> *I know the total density at a point and the depth of the exchange hole there. Can I get the two spin densities out of a plot like this?*

Yes, up to one ambiguity, provided the state is a single determinant whose orbitals are each purely up or purely down. The "on-top" depth is the density that exchange removes right at the reference electron. Only electrons of its own spin are removed there, so averaging over the electron's two possible spins gives

$$\text{depth}=\frac{n_\uparrow^2+n_\downarrow^2}{n}=\frac{n}{2}(1+\zeta^2),\qquad \zeta=\frac{n_\uparrow-n_\downarrow}{n}.$$

The orbital shapes have dropped out. The plot shows this relation at work in three chosen fillings of a box with orbitals $\phi_k\propto\sin(k\pi x/L)$.

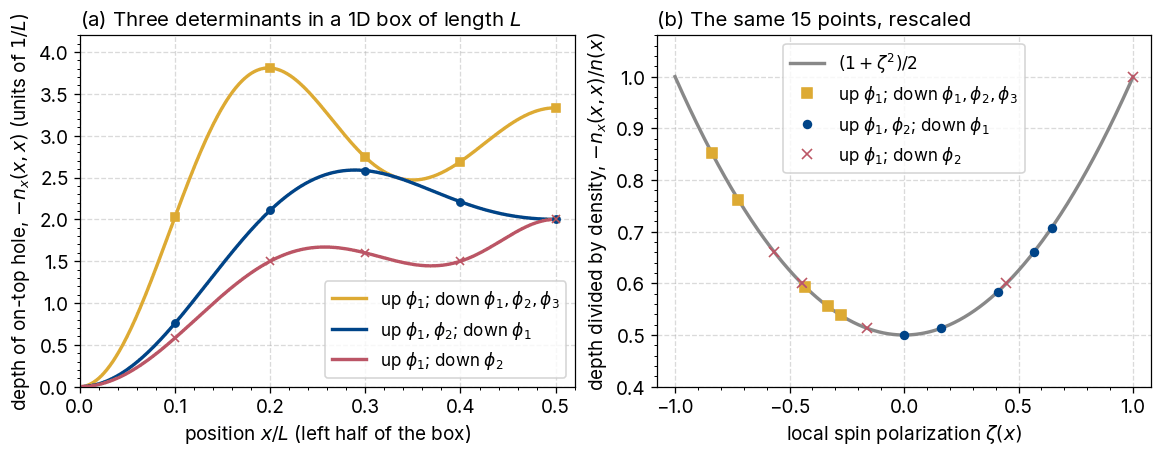

Start at the centre of the box in (a), where the blue and red curves meet. Equal depth, but equal density? $\phi_2$ has a node there, so the blue case has equal up and down densities, while the red case has only up. Find $\zeta=0$ and $\zeta=1$ in (b), read the two heights, and divide the shared depth by each. The blue density comes out twice the red one.

To go the other way, compute $R=\text{depth}/n$, enter (b) at that height and read across to the grey curve:

$$|\zeta|=\sqrt{2R-1}.$$

The ambiguity is the sign. Look at the red crosses at $x/L=0.2$ and $0.4$ in (a), then find the two crosses in (b) that share a height. Depth and density are the same at both positions, but the majority spin is reversed. You need other information to say which spin is which.

**Now a new case.** An unrestricted Hartree–Fock determinant for lithium, 2 bohr from the nucleus, has $n=3.891\times10^{-3}$ and depth $3.482\times10^{-3}$, both in bohr⁻³. This depth comes from numerically integrating the squared determinant, not from the formula above. Then

- $R=3.482/3.891=0.895$, high on the arm of the curve
- $|\zeta|=0.889$
- majority spin: $n(1+|\zeta|)/2=3.675\times10^{-3}$ bohr⁻³
- minority spin: $n(1-|\zeta|)/2=0.216\times10^{-3}$ bohr⁻³

The spin densities taken directly from the orbitals are $3.675\times10^{-3}$ (up) and $0.216\times10^{-3}$ (down), so the box's curve works for a three-dimensional atom too.

**Before you trust your own number, check the slope where you land.** An uncertainty of $\pm0.01$ in $R$ leaves lithium's $|\zeta|$ between 0.88 and 0.90. The same uncertainty around $R=0.51$ allows anything from 0 to 0.2. So the method measures strong polarization well and weak polarization badly. Run in the forward direction, that flat bottom helps you: a rough value of a small $\zeta$ is enough to give a good depth.

If your depth comes from a correlated wavefunction, don't use this inversion: opposite spins then avoid each other too, and the extra depletion would pass for polarization.